Acoustic activity of transverse waves

Two transverse sound waves that travel along a threefold axis have the same velocity in the limit of long wavelength. We carry the long-wave expansion of lattice dynamics one order beyond elasticity, to the third power of the wave number. This order adds one coefficient, d, to the dispersion of the pair. If d ≠ 0, the pair splits into two circularly polarized waves and the plane of a linearly polarized wave turns, an effect called acoustic activity.

1. Premises and conventions

The crystal has N atoms in a primitive cell of volume Ω. Atom κ of cell l has mass M_κ, equilibrium position r(lκ) and displacement u(lκ). The mass of the cell is M_c = Σ_κ M_κ, and the density is ρ = M_c/Ω. The indices α, β, γ, δ, μ label right-handed Cartesian axes and are summed when repeated. The signs ᵀ and * denote the transpose and the complex conjugate. The premises are these.

(P1) The nuclei move classically, without damping or magnetic field, on one Born–Oppenheimer energy surface. The energy is expanded to second order about an equilibrium free of forces and stress. Its second derivatives, the force constants Φ_αβ(lκ, l′κ′), are real and symmetric under exchange of (lκα) with (l′κ′β).

(P2) The energy is invariant under rigid translations and rotations.

(P3) The macroscopic electric field is treated electrostatically and kept apart. The force constants are those at zero macroscopic field, and they decay exponentially with distance.

(P4) The crystal is stable. At zero wave vector all modes other than the uniform translations have positive squared frequency, and the squared sound velocities are positive.

(P5) The wavelength is long compared with the cell and with the range of the force constants, and the frequency is small compared with the optical frequencies.

From Section 5 on we add a premise on symmetry.

(P6) The crystal has a threefold rotation or screw axis along z, and the wave travels along it.

The equations of motion are

M_κ ü_α(lκ) = −Σ_l′κ′ Φ_αβ(lκ, l′κ′) u_β(l′κ′).

We insert u(lκ) = U_κ exp[i(q n·r(lκ) − ωt)], whose real part is the physical displacement. Here n is a unit vector, q is real and of either sign, and ω > 0. The phase contains the position of the atom itself. With the amplitudes collected in a column U of 3N entries and the masses in a diagonal matrix M,

Φ(q) U = ω² M U,   (1)

Φ(q)_κα,κ′β = Σ_l′ Φ_αβ(0κ, l′κ′) exp(iqs),   s = n·[r(l′κ′) − r(0κ)].   (2)

Exchanging the two atoms reverses s, so Φ(q) is Hermitian. Since the force constants are real, Φ(−q) = Φ(q)*.

2. Moments and sum rules

By (P3), Φ(q) is analytic near q = 0. Expanding the exponential in (2) gives

Φ(q) = Φ₀ + iqΦ₁ − (q²/2)Φ₂ − (iq³/6)Φ₃ + O(q⁴).   (3)

The moment Φ_k is the sum in (2) with exp(iqs) replaced by s^k; equivalently, it is (−i)^k times the kth derivative of Φ(q) at q = 0. All moments are real. Because s changes sign under exchange of the atoms, Φ₀ and Φ₂ are symmetric, while Φ₁ and Φ₃ are antisymmetric.

Let T be the 3N × 3 matrix with entries T_κα,β = δ_αβ, so that Tu gives every atom the same displacement u. A translation produces no force, hence

Φ₀T = 0,   TᵀΦ₀ = 0.   (4)

A second sum rule follows from rotations. Define

L_αβγ = Σ_κ Σ_l′κ′ Φ_αβ(0κ, l′κ′) [r(l′κ′) − r(0κ)]_γ.

Exchange of the atoms gives L_αβγ = −L_βαγ. An infinitesimal rotation about atom (0κ) displaces atom (l′κ′) by Θ_βγ[r(l′κ′) − r(0κ)]_γ along β, with Θ antisymmetric. In a crystal free of forces it produces no force, so L_αβγ Θ_βγ = 0 for every such Θ, that is, L_αβγ = L_αγβ. Applying the two symmetries in turn,

L_αβγ = −L_βαγ = −L_βγα = L_γβα = L_γαβ = −L_αγβ = −L_αβγ.

Thus L vanishes. Its contraction with n_γ is TᵀΦ₁T, so

TᵀΦ₁T = 0.   (5)

3. Elimination of the internal displacements

We split the amplitude into the motion u of the centre of mass of the cell and an internal displacement w:

U = Tu + w,   TᵀMw = 0.   (6)

Write w = Wξ, where the 3N − 3 columns of the real matrix W span the vectors that obey the condition in (6). Multiply (1) from the left by Tᵀ and by Wᵀ. Since TᵀMT is M_c times the unit matrix and TᵀMW = 0, the two results are

TᵀΦ(q)Tu + TᵀΦ(q)Wξ = ω²M_c u,

WᵀΦ(q)Tu + Wᵀ[Φ(q) − ω²M]Wξ = 0.

By (P4) the matrix WᵀΦ₀W is positive definite, so under (P5) the second equation can be solved for ξ:

w = −GΦ(q)Tu,   G = W {Wᵀ[Φ(q) − ω²M]W}⁻¹ Wᵀ.   (7)

The matrix G does not depend on the basis chosen for W. Substitution in the first equation leaves a 3 × 3 problem,

K(q, ω) u = ω²M_c u,   K = TᵀΦ(q)T − TᵀΦ(q) G Φ(q)T.   (8)

We need K through order q³. From (3), (4) and (5),

TᵀΦ(q)T = −(q²/2)TᵀΦ₂T − (iq³/6)TᵀΦ₃T + O(q⁴),

Φ(q)T = iqΦ₁T − (q²/2)Φ₂T + O(q³),

TᵀΦ(q) = iqTᵀΦ₁ − (q²/2)TᵀΦ₂ + O(q³).

Hence K, and with it ω² on the acoustic branches, is of order q². In (8), G stands between two factors of order q, so it is needed through first order, and its term ω²M first enters K at order q⁴. Expanding the inverse in (7),

G = G₀ − iqG₀Φ₁G₀ + O(q²),   G₀ = W(WᵀΦ₀W)⁻¹Wᵀ,

with G₀ real and symmetric. Define the 3N × 3 matrix

Γ = −G₀Φ₁T,   Γᵀ = TᵀΦ₁G₀,   (9)

where the second form uses the antisymmetry of Φ₁. Equation (7) becomes w = iqΓu + O(q²). Since iqu is the gradient of the displacement along n, Γ is the internal-strain response: the shift of each sublattice per unit displacement gradient.

The combination Φ₀Γ + Φ₁T is annihilated by Wᵀ, by the definition of G₀, and by Tᵀ, by (4) and (5). The columns of T and W together span the whole space, so

Φ₀Γ = −Φ₁T,   TᵀMΓ = 0.   (10)

These linear-response equations determine Γ.

Now multiply out the second term of K. Its part of order q² is

(iq)² TᵀΦ₁G₀Φ₁T = −q²ΓᵀΦ₁T = q²ΓᵀΦ₀Γ.

At order q³ there are three products, according to whether the extra power of q comes from the right factor, the left factor or G:

(iqTᵀΦ₁) G₀ (−q²Φ₂T/2) = −(iq³/2)ΓᵀΦ₂T,

(−q²TᵀΦ₂/2) G₀ (iqΦ₁T) = +(iq³/2)TᵀΦ₂Γ,

(iqTᵀΦ₁)(−iqG₀Φ₁G₀)(iqΦ₁T) = −iq³ΓᵀΦ₁Γ.

Subtracting these from TᵀΦ(q)T and dividing (8) by Ω gives

ρω²u = [q²C + iq³D + O(q⁴)] u,   (11)

ΩC = −(1/2)TᵀΦ₂T − ΓᵀΦ₀Γ,   (12)

ΩD = −(1/6)TᵀΦ₃T + (1/2)(ΓᵀΦ₂T − TᵀΦ₂Γ) + ΓᵀΦ₁Γ.   (13)

The matrix C is real and symmetric, and D is real and antisymmetric, so the matrix q²C + iq³D is Hermitian. The first term of D is the third moment of the force constants. The second couples the internal strain to the second moment, and the third couples the internal strain to itself through the first moment. The first-order response Γ therefore suffices to give the dispersion through third order.

The masses enter D through the second of equations (10). If they are changed at fixed force constants, the first equation still holds, so Γ changes by a translation, Γ → Γ + TX, with X a real 3 × 3 matrix. By (4), C is unchanged. In (13) we use (5) and ΓᵀΦ₁T = −ΓᵀΦ₀Γ = −TᵀΦ₁Γ, and find

D → D + CX − XᵀC.

The centre-of-mass condition is thus part of the definition of D.

4. The elastic tensor with spatial dispersion

Let the stress σ of a continuum depend on the strain ε and on its gradient,

σ_αβ = C_αβγδ ε_γδ + d_αβγδμ ∂_μ ε_γδ,   ε_γδ = (∂_γ u_δ + ∂_δ u_γ)/2,

with both tensors symmetric in αβ and in γδ. For a plane wave with wave vector q_μ = qn_μ this is Hooke's law with the tensor

C_αβγδ(q) = C_αβγδ + i d_αβγδμ q_μ.   (14)

The equation of motion ρü_α = ∂_β σ_αβ then takes the form (11), with

C_αγ = C_αβγδ n_β n_δ,   D_αγ = d_αβγδμ n_β n_δ n_μ.   (15)

Equations (12) and (13) are therefore the microscopic expressions for the contractions of the two tensors that govern a wave along n. The tensor d has the dimension of an elastic constant times a length.

5. Waves along a threefold axis

Take n along z and put χ = 2π/3. Let R be the counterclockwise rotation by χ about z, as seen from positive z. The symmetry operation of (P6) rotates the displacements by R and permutes equivalent atoms. A screw translation multiplies every plane wave along z by a common phase, which we drop. The operation then acts on U as an orthogonal matrix S that is independent of q.

The operation preserves masses, force constants and differences of z, so S commutes with M and Φ(q). Moreover ST = TR, and S maps the space of internal displacements onto itself, so it commutes with G. It follows from (8) that K commutes with R.

The eigenvectors of R are

e₊ = (1, i, 0)/√2,   e₋ = (1, −i, 0)/√2,   e_z = (0, 0, 1),

with eigenvalues exp(−iχ), exp(+iχ) and 1. These are distinct, so K is diagonal in this basis at every order in q. The acoustic waves are one longitudinal wave and two transverse waves with amplitudes e₊ and e₋. At fixed z the real part of e± exp(−iωt) is proportional to (cos ωt, ±sin ωt, 0). Both transverse waves are therefore circularly polarized, e₊ counterclockwise and e₋ clockwise.

We can now dispose of the macroscopic field set aside in (P3). An electrostatic field of a plane wave points along z and is unchanged by the rotation. It is also linear in the amplitude, which the rotation multiplies by exp(∓iχ) for the transverse waves. The two statements together require the field to vanish, so (11) holds for these waves without an electrical correction.

In the xy plane introduce the matrix J with rows (0, −1) and (1, 0). It obeys Je± = ∓i e±. A real 2 × 2 matrix that commutes with the rotation is a combination of the unit matrix 1 and J. Since C is symmetric and D antisymmetric, their transverse blocks are

C = C₄₄ 1,   D = dJ,   (16)

where, by (15), C₄₄ = C_yzyz = C_xzxz and d = D_yx = d_yzxzz. The first relation makes z an acoustic axis, a direction in which the two transverse velocities coincide. The second fixes our sign convention for d. Through order q³, equation (11) reads

ρω²u_x = q²(C₄₄u_x − i d q u_y),

ρω²u_y = q²(i d q u_x + C₄₄u_y).

Because iJe± = ±e±, its solutions e± have

ρω±² = q²(C₄₄ ± dq) + O(q⁴).   (17)

At a given q the relative frequency splitting is (ω₊ − ω₋)/ω = dq/C₄₄ to leading order. Since K(−q, ω) = K(q, ω)* and e₋ = e₊*, the two branches obey ω₋(q) = ω₊(−q) at every order.

A reflection in a plane containing z leaves q unchanged and turns J into −J. A crystal and its mirror image thus have opposite d, and a crystal with such a mirror plane has d = 0. Inversion reverses Φ₁, Φ₃ and Γ and hence every term of (13), so d also vanishes in a centrosymmetric crystal.

6. Rotation of the plane of polarization

A source fixes the frequency, so we solve (17) for the wave numbers. Define q₀ = ω√(ρ/C₄₄). The square root of (17) for the branch e₊ is

q₀ = q [1 + dq/(2C₄₄) + O(q²)].

Its inverse is a power series q = Q(q₀), which gives the positive wave number q₊. The relation ω₋(q) = ω₊(−q) then gives q₋ = −Q(−q₀). Therefore

q± = q₀ ∓ d q₀²/(2C₄₄) + Q₃q₀³ + O(q₀⁴).   (18)

The coefficient Q₃ contains the fourth-order terms of (17), but it is the same for both waves and cancels in their difference.

Let the wave at z = 0 be polarized along x with amplitude u₀. As (e₊ + e₋)/√2 is the unit vector along x, the wave further on is

u(z, t) = (u₀/√2) [e₊ exp(iq₊z) + e₋ exp(iq₋z)] exp(−iωt).

Put q_m = (q₊ + q₋)/2 and Δ = (q₋ − q₊)/2, and take out the factor exp(iq_m z). The x component contains [exp(−izΔ) + exp(izΔ)]/2 = cos zΔ, and the y component contains i[exp(−izΔ) − exp(izΔ)]/2 = sin zΔ. Hence

u(z, t) = u₀ (cos zΔ, sin zΔ, 0) exp[i(q_m z − ωt)].   (19)

The two components are in phase, so the wave is linearly polarized at every z, along a direction at the angle θ = zΔ from x. By (18), the rotation per unit length is

dθ/dz = d q₀²/(2C₄₄) = ρ d ω²/(2C₄₄²),   (20)

with a remainder of order ω⁴. This is the result, valid under (P1) to (P6). For d > 0 the direction of polarization traces a right-handed screw in space.

For a wave travelling toward negative z, the component e₊ has wave number −q₋ and the component e₋ has −q₊. The same sum then gives (19) with q_m replaced by −q_m and with the same angle zΔ. The returning wave follows the same screw, so the rotation is undone on retracing the path.

7. A helical layer model

To evaluate (13) we assume a model with three identical rigid layers per cell. Layer j lies at z = jh, with h = c/3 and c the period along the axis. It has mass m per cell and a transverse displacement u_j. The 2 × 2 force-constant blocks between first and second neighbours are

Φ(j, j+1) = −(k₁1 − 2gJ + bZ_j),   Φ(j, j+2) = −(k₂1 + gJ).   (21)

Here Z_j has rows (cos φ_j, sin φ_j) and (sin φ_j, −cos φ_j), with φ_j = (2j + 1)χ. The reverse blocks are the transposes, and the on-site block is fixed by (4).

The constants k₁ and k₂ are isotropic stiffnesses. The constant b is an anisotropy whose axes turn by χ from one layer to the next, so that the model has a right-handed threefold screw axis. The constant g is an antisymmetric coupling. Its weights −2 and 1, at distances h and 2h, make its first moment vanish, as (5) requires.

The equation of motion is mω²u_j = Σ_j′ Φ(j, j′)(u_j′ − u_j), with j′ running over the four neighbours. Since Z_j e± = exp(±iφ_j) e∓, it is solved by

u_j = [A e₊ + B exp(2ijχ) e₋] exp(ijx),   x = qh.

The factor exp(2ijχ) sums to zero over a cell, so A is the centre-of-mass amplitude and B the internal one. Collecting the coefficients of e₊ and e₋, and using 3χ = 2π, gives

mω²A = f(x)A + p(x)B,   mω²B = p(x)A + f(χ − x)B,   (22)

f(x) = 2k₁(1 − cos x) + 2k₂(1 − cos 2x) + 4g sin x − 2g sin 2x,

p(x) = 2b[cos χ − cos(χ + x)].

The expansions at small x are

f(x) = (k₁ + 4k₂)x² + 2gx³ + O(x⁴),

p(x) = b(√3 x − x²/2) + O(x³),

f(χ − x) = F − √3(k₁ − 2k₂)x + O(x²),   F = 3(k₁ + k₂ + √3 g).

Eliminating B gives mω² = f(x) − p(x)²/f(χ − x) + O(x⁴) = λ₂x² + λ₃x³ + O(x⁴), where

λ₂ = k₁ + 4k₂ − 3b²/F,

λ₃ = 2g + √3 b²/F − 3√3 b²(k₁ − 2k₂)/F².   (23)

The three terms of λ₃ are, in order, those of (13). The first is the cubic term of the translational element f(x). The second comes from the product of the first- and second-order parts of the coupling p(x). The third comes from the first-order part of the internal element f(χ − x). With ρ = 3m/Ω, comparison with (17) gives

C₄₄ = 3λ₂h²/Ω,   d = 3λ₃h³/Ω.   (24)

8. Numerical illustration: the cell and stiffness of α-quartz

Consider a wave of frequency 1 GHz along the c axis of α-quartz. Its space group, P3₁21 or the mirror image P3₂21, has a threefold screw axis along c and neither a mirror plane nor inversion, so (P6) holds and symmetry allows d ≠ 0. We use the compiled values at 298 K of the lattice constants, a = 4.9137 Å and c = 5.4047 Å (Sutter 2016), and of the stiffness, C₄₄ = 58.32 GPa (Xie 2023). The hexagonal cell has Ω = (√3/2)a²c = 113.0 Å³, and h = 1.802 Å.

We assume that each layer of the model carries one SiO₂ unit per cell, with atomic masses 28.085 amu for Si and 15.999 amu for O. Then ρ = 2649 kg/m³, the transverse velocity is √(C₄₄/ρ) = 4693 m/s, and q₀ = 1.34 × 10⁶ m⁻¹. The expansion parameter is q₀h = 2.41 × 10⁻⁴.

For the force constants we assume the ratios k₂/k₁ = 0.25, b/k₁ = 0.5 and g/k₁ = 0.1. The value of d and the rotation that follow rest on these ratios and belong to the model; they are not values for quartz itself. With these ratios the transverse matrix Φ₀ has two zero eigenvalues, the translations, and four positive ones, and λ₂ = 1.824 k₁ is positive, in accord with (P4). Matching the first of equations (24) to the compiled C₄₄ fixes k₁ = 37.1 N/m.

By (23) and (24), the contributions to d are:

third moment: 1.15 N/m;

internal strain with the second moment: 0.584 N/m;

internal strain with the first moment: −0.205 N/m.

Their sum is d = 1.53 N/m, of which the two internal-strain terms together supply 25 percent. The ratio d/C₄₄ is a length of 0.262 Å.

At wave number q₀, equation (17) gives a relative splitting dq₀/C₄₄ = 3.51 × 10⁻⁵, so the wave e₊ lies 35.1 kHz above the wave e₋. At the fixed frequency of 1 GHz, equation (20) gives

dθ/dz = 23.53 rad/m = 13.5 degrees per centimetre.

Solving the unexpanded equations (22) for the two wave numbers at this frequency gives (q₋ − q₊)/2 = 23.53 rad/m. The plane of polarization in the model thus turns through a right angle in 6.68 cm, along a right-handed screw; in the mirror image of the model it turns by the same amount in the opposite sense.

The plot below follows the relative splitting (ω₊ − ω₋)/ω of the two acoustic branches, with ω their mean frequency, out to the zone boundary qh = π/3, for k₂/k₁ = 0.25, b/k₁ = 0.5 and g/k₁ = 0.1. The long-wave result dq/C₄₄ stays close to the solution of the unexpanded equations (22) over more than half of this range and overestimates the splitting near the boundary. The third moment alone, without the two internal-strain terms of d, gives an initial slope that is 25 percent too small.

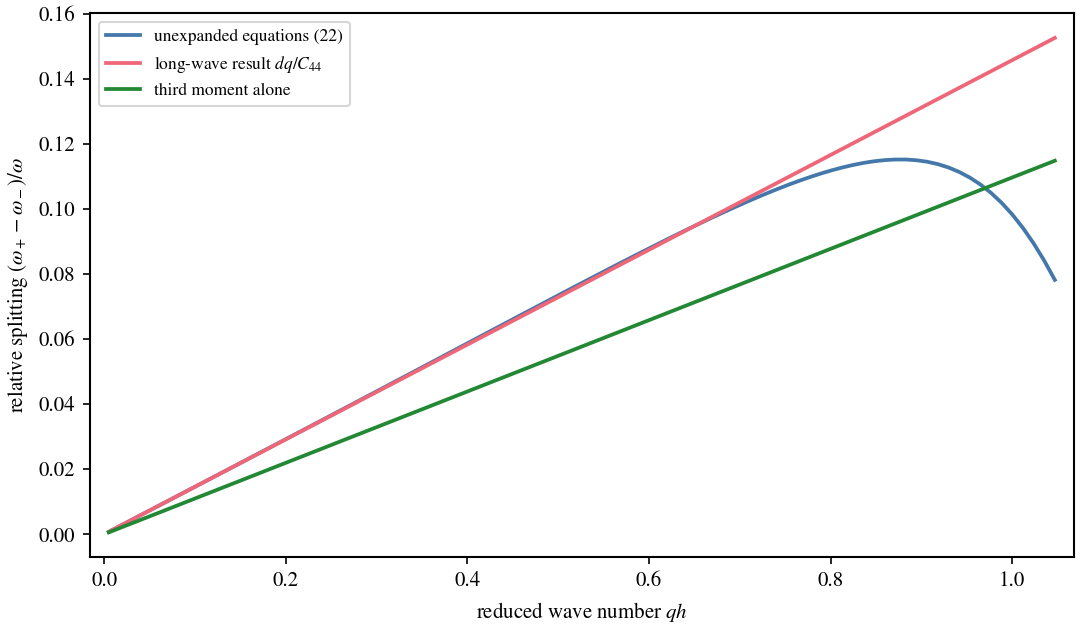

